\section*{Comments on Pauli's SO(4) derivation of the Coulomb spectrum}

\paragraph{Premises and conventions.}
Units are chosen so that $\hbar$ and the reduced mass equal 1. The Hamiltonian and the vector under discussion are
\begin{equation}
H=\frac{p^2}{2}-\frac{Z}{r},\qquad
\mathbf A=\tfrac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)-Z\mathbf u,\qquad \mathbf u=\frac{\mathbf r}{r},
\label{def}
\end{equation}
with $Z>0$, $\mathbf p=-i\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$. Repeated indices are summed. Operator identities are understood on smooth functions at $r>0$. A bound eigenfunction is square-integrable with $E<0$, and its components of fixed angular momentum are bounded at the origin. Every vector operator $\mathbf V$ built from $\mathbf r$ and $\mathbf p$, including $\mathbf L$ and $\mathbf A$, obeys $[L_i,V_j]=i\epsilon_{ijk}V_k$.

\paragraph{At the line ``$\mathbf A$ is the ordered form of the classical vector''.}
Moving $\mathbf p$ to the left of $\mathbf L$ gives $\mathbf L\times\mathbf p=-\mathbf p\times\mathbf L+2i\mathbf p$, because $\epsilon_{ijk}\epsilon_{jkl}=2\delta_{il}$. Hence
\begin{equation}
\mathbf A=\mathbf p\times\mathbf L-i\mathbf p-Z\mathbf u .
\label{short}
\end{equation}
Let $G=\mathbf r\cdot\mathbf p$. Expanding the double cross product gives $\mathbf p\times\mathbf L=\mathbf r\,p^2-G\mathbf p+2i\mathbf p$. Since $G\mathbf p=\mathbf pG+i\mathbf p$, a second form follows:
\begin{equation}
A_i=B_i-Zu_i,\qquad B_i=r_ip^2-p_iG .
\label{B}
\end{equation}

\paragraph{At the line ``$\mathbf A$ is conserved''.}
The kinetic energy commutes with $\mathbf p$ and $\mathbf L$, so two commutators remain. From $[1/r,\mathbf p]=-i\mathbf r/r^3$,
\begin{equation}
\Bigl[-\frac Zr,\;\mathbf p\times\mathbf L-i\mathbf p\Bigr]
=\frac{Z}{r^3}\bigl(i\,\mathbf r\times\mathbf L+\mathbf r\bigr).
\end{equation}
From $\nabla^2u_i=-2u_i/r^2$ and $\partial_ju_i=(\delta_{ij}-u_iu_j)/r$,
\begin{equation}
[p^2,\mathbf u]=\frac{2}{r^3}\bigl(\mathbf r+i\,\mathbf r\times\mathbf L\bigr),
\qquad \mathbf r\times\mathbf L=\mathbf rG-r^2\mathbf p .
\label{pu}
\end{equation}
Multiplied by $-Z/2$, this cancels the first commutator, and $[H,\mathbf A]=0$.

\paragraph{At the line ``the components of $\mathbf A$ close on $\mathbf L$''.}
The ingredients are $[p^2,r_i]=-2ip_i$, $[G,r_i]=-ir_i$, $[G,p_i]=ip_i$ and $[G,p^2]=2ip^2$. Write $M_{ij}=r_ip_j-r_jp_i=\epsilon_{ijk}L_k$. Then
\begin{align}
[r_ip^2,r_jp^2]&=-2iM_{ij}p^2,\qquad [p_iG,p_jG]=0,\\
[r_ip^2,p_jG]&=i\delta_{ij}p^2G-ip_jr_ip^2 .
\end{align}
The mixed terms enter $[B_i,B_j]$ as minus the antisymmetric combination of the last line, which is $+iM_{ij}p^2$. Therefore $[B_i,B_j]=-iM_{ij}p^2$.

The terms linear in $Z$ are $-Z([B_i,u_j]-[B_j,u_i])$. Here $[G,u_j]=0$, since $\mathbf u$ is homogeneous of degree zero, and $[p_i,u_j]$ is symmetric in $i,j$ and drops out. What remains comes from $r_i[p^2,u_j]$. By \eqref{pu}, its part that is not symmetric is $-2ir_ip_j/r$. The linear terms thus sum to $+2iZM_{ij}/r$. The terms in $Z^2$ vanish, because the $u_i$ commute. Altogether
\begin{equation}
[A_i,A_j]=-2iH\,\epsilon_{ijk}L_k .
\label{AA}
\end{equation}

\paragraph{At the line ``squaring gives''.}
Let $\mathbf V=\mathbf p\times\mathbf L-i\mathbf p$. Using $\mathbf L\cdot\mathbf p=0$,
\begin{equation}
(\mathbf p\times\mathbf L)^2=p^2L^2,\qquad
\mathbf p\cdot(\mathbf p\times\mathbf L)=0,\qquad
(\mathbf p\times\mathbf L)\cdot\mathbf p=2ip^2 .
\end{equation}
So $V^2=p^2L^2+2p^2-p^2=p^2(L^2+1)$. The unit beside $L^2$ comes from the order of the factors. For the cross terms, $\mathbf u\cdot\mathbf V=L^2/r-i\mathbf u\cdot\mathbf p$, and the formal adjoint is $\mathbf V\cdot\mathbf u=L^2/r+i\mathbf p\cdot\mathbf u$. Their sum is $2L^2/r+\nabla\cdot\mathbf u=2(L^2+1)/r$. Hence
\begin{equation}
A^2=2H(L^2+1)+Z^2 .
\label{A2}
\end{equation}
Also $\mathbf L\cdot\mathbf A=0$. Indeed $\mathbf L\cdot\mathbf p=\mathbf L\cdot\mathbf u=0$, and
$\mathbf L\cdot(\mathbf p\times\mathbf L)=(\mathbf L\times\mathbf p)\cdot\mathbf L=-\mathbf p\cdot(\mathbf L\times\mathbf L)+2i\mathbf p\cdot\mathbf L=0$, because $\mathbf L\times\mathbf L=i\mathbf L$. Since $[L_i,A_i]=0$, the reversed product vanishes too.

\paragraph{At the line ``restrict to an eigenspace''.}
It must be shown that $\mathbf A$ maps bound eigenfunctions to bound eigenfunctions. Take one with orbital number $l$. Near the origin it is $r^l$ times a power series in $r$ times a spherical harmonic. In \eqref{short} the operator $\mathbf L$ leaves the radial factor alone, so $A_i\psi$ contains at most first radial derivatives and is bounded at the origin. As $[H,A_i]=0$, $A_i\psi$ solves the eigenvalue equation at $r>0$. Its components of orbital number $l'$ behave as $r^{l'}$ or $r^{-l'-1}$, and boundedness excludes the second. The exponential decay at infinity survives differentiation.

On these functions $\mathbf A$ is symmetric: the surface term at a small sphere is a bounded function times $r^2$ and tends to zero, and $\mathbf L$ differentiates along the sphere.

Now set $\nu^2=Z^2/(-2E)$ and $\mathbf K=\mathbf A/\sqrt{-2E}$. Equation \eqref{A2} becomes
\begin{equation}
L^2+K^2=\nu^2-1 .
\label{casimir}
\end{equation}
The mean value of $K^2$ is a sum of squared norms, so $l(l+1)\le\nu^2-1$. Finitely many $l$ occur, and for each pair $l,m$ the radial solution starting as $r^l$ is unique up to a factor. The eigenspace is finite-dimensional.

\paragraph{At the line ``two commuting spins''.}
On the eigenspace \eqref{AA} reads $[K_i,K_j]=i\epsilon_{ijk}L_k$, and $[L_i,K_j]=i\epsilon_{ijk}K_k$. For $\mathbf J_{1,2}=(\mathbf L\pm\mathbf K)/2$ this gives
\begin{align}
[J_{1i},J_{1j}]&=\tfrac14\,i\epsilon_{ijk}(2L_k+2K_k)=i\epsilon_{ijk}J_{1k},\\
[J_{1i},J_{2j}]&=\tfrac14\,i\epsilon_{ijk}(L_k-K_k+K_k-L_k)=0,
\end{align}
and the same algebra for $\mathbf J_2$ with the sign of $\mathbf K$ reversed. Because $\mathbf L\cdot\mathbf K=\mathbf K\cdot\mathbf L=0$,
\begin{equation}
J_1^2=J_2^2=\tfrac14(L^2+K^2)=\tfrac14(\nu^2-1).
\end{equation}
The theorem on finite-dimensional Hermitian representations of angular momentum gives $J_1^2=j(j+1)$ with $2j=0,1,2,\dots$, and the equality of the squares gives $j_1=j_2=j$. Then $\nu^2=4j(j+1)+1=(2j+1)^2$. With $n=2j+1$,
\begin{equation}
E_n=-\frac{Z^2}{2n^2},\qquad L^2+K^2=n^2-1,\qquad n=1,2,3,\dots
\label{En}
\end{equation}

\paragraph{At the line ``hence the degeneracy is $n^2$''.}
The algebra has so far restricted the possible energies. It remains to show that each $n$ occurs, and with one copy of the representation $(j,j)$. The number of copies equals the number of independent vectors annihilated by both raising operators. The sum and difference of these conditions are $L_+\psi=0$ and $A_+\psi=0$, where $V_+=V_x+iV_y$. Such a vector has $L_z=2j=n-1$, so $l=m=n-1$ and $\psi=r_+^{\,l}f(r)$. From $(\mathbf p\times\mathbf L)_+=-ip_+L_z+ip_zL_+$ and $(\partial_x+i\partial_y)r_+^{\,l}=0$,
\begin{equation}
A_+\psi=-\frac{r_+^{\,l+1}}{r}\bigl[(l+1)f'+Zf\bigr]=0
\quad\Longrightarrow\quad f=Ce^{-Zr/n}.
\label{top}
\end{equation}
One solution exists for each $n$, and it is bounded and square-integrable. Since $\nabla^2(r_+^{\,l}f)=r_+^{\,l}\bigl(f''+2nf'/r\bigr)$, insertion gives
\begin{equation}
H\psi=\Bigl(-\frac{Z^2}{2n^2}+\frac Zr-\frac Zr\Bigr)\psi=E_n\psi .
\end{equation}
Each level therefore carries $(j,j)$ once and has dimension $(2j+1)^2=n^2$. Adding $\mathbf L=\mathbf J_1+\mathbf J_2$ shows that it contains $l=0,1,\dots,n-1$ once each.

\paragraph{At the line ``a quantum defect measures the broken symmetry''.}
Take as a model the added central term $U=-g/(2r^2)$ with $0<g<5/4$, restricted to $l\ge1$. It commutes with $\mathbf L$. On a function $\psi=r_+^{\,l}f(r)$, with any smooth $f$, \eqref{top} gives
\begin{equation}
[H+U,A_+]\psi=g(l+1)\frac{r_+}{r^4}\,\psi\neq0 ,
\end{equation}
so $\mathbf A$ is no longer conserved. For $\psi=\chi(r)Y_{lm}/r$ the centrifugal coefficient $l(l+1)$ is replaced by $\lambda(\lambda+1)=l(l+1)-g$, that is,
\begin{equation}
\lambda_l=-\tfrac12+\sqrt{(l+\tfrac12)^2-g} .
\end{equation}
The bound on $g$ makes $\lambda_l>1/2$, so the solution $\chi\sim r^{-\lambda}$ is not square-integrable at the origin. Put $E=-\kappa^2/2$ and $\chi=r^{\lambda+1}e^{-\kappa r}\sum_kc_kr^k$. The radial equation requires
\begin{equation}
(k+1)(k+2\lambda+2)\,c_{k+1}=2\bigl[\kappa(k+\lambda+1)-Z\bigr]c_k .
\end{equation}
An unending series has $c_{k+1}/c_k\to2\kappa/k$, grows as $e^{2\kappa r}$ up to powers, and spoils square-integrability. It must end at some $k=n_r$, where $\kappa=Z/(n_r+\lambda_l+1)$. With $n=n_r+l+1$,
\begin{equation}
E_{nl}=-\frac{Z^2}{2(n-\delta_l)^2},\qquad \delta_l=l-\lambda_l .
\label{defect}
\end{equation}
At $g=0$ the defects vanish and \eqref{En} returns. Different defects split the multiplet of equal $n$.

\paragraph{Numerical illustration: P and D excitons in Cu$_2$O.}
The model has isotropic parabolic bands, an electron and a hole at zero total momentum, and statically screened attraction. Binding energies are counted down from the band gap. The static dielectric constant is $\varepsilon=$ 7.5 (compiled value, Kavoulakis 1997, temperature not stated). The reduced mass $\mu=$ 0.4 $m_e$ and the strength $g=$ 0.2 are assumed. In the length unit $a_X$ the exciton has $Z=1$, and \eqref{defect} gives the binding energy $B_{nl}$:
\begin{equation}
a_X=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu e^2},\qquad
R_X=\frac{\hbar^2}{2\mu a_X^2},\qquad
B_{nl}=\frac{R_X}{(n-\delta_l)^2}.
\end{equation}
The values are $a_X=$ 0.992 nm and $R_X=$ 96.8 meV. With SO(4) intact, the $n=3$ P and D states share the binding energy 10.75 meV. With the added term:

\begin{center}
\begin{tabular}{lcc}
State & $\delta_l$ & $B_{3l}$ (meV)\\
3P ($l=1$) & 0.0682 & 11.26\\
3D ($l=2$) & 0.0403 & 11.05
\end{tabular}
\end{center}

The P state lies below the D state by 0.211 meV. Conversely, $\delta_l=n-\sqrt{R_X/B_{nl}}$ recovers each defect from its binding energy. The splitting and the defects are results of the model with the assumed $\mu$ and $g$.

The binding energy $B_{3l}$ of the 3P and 3D excitons is plotted against the strength $g$ of the added term, with $\varepsilon=$ 7.5 and $\mu=$ 0.4 $m_e$ held fixed. Both curves start at $g=0$ from the common value of the intact SO(4) multiplet, marked by the horizontal line. They rise with $g$, the P curve faster than the D curve, so the splitting grows as the symmetry is broken more strongly.

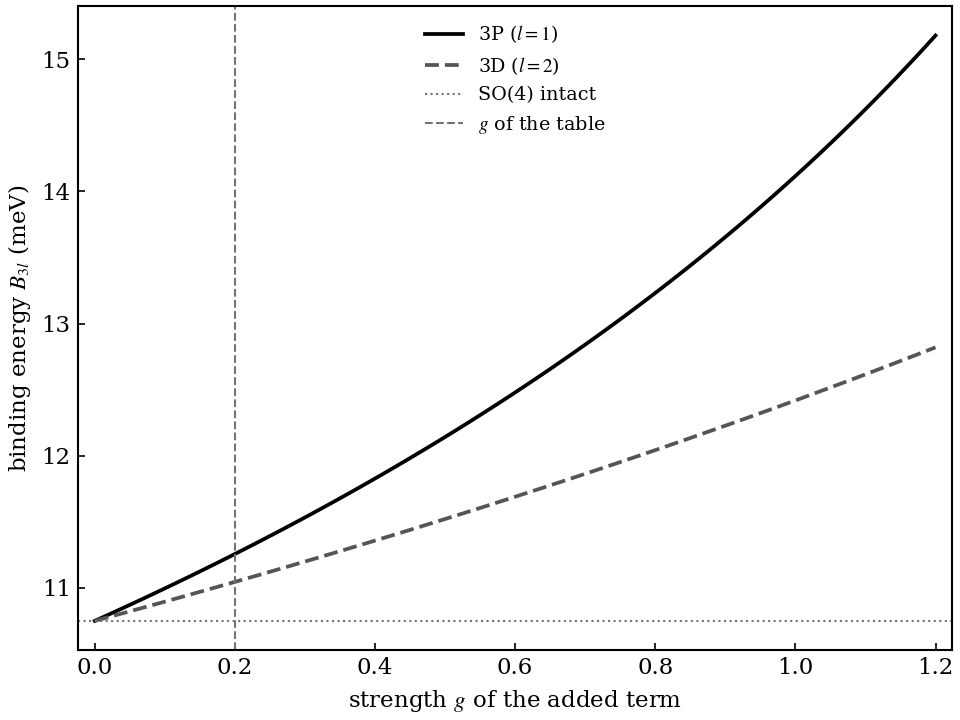

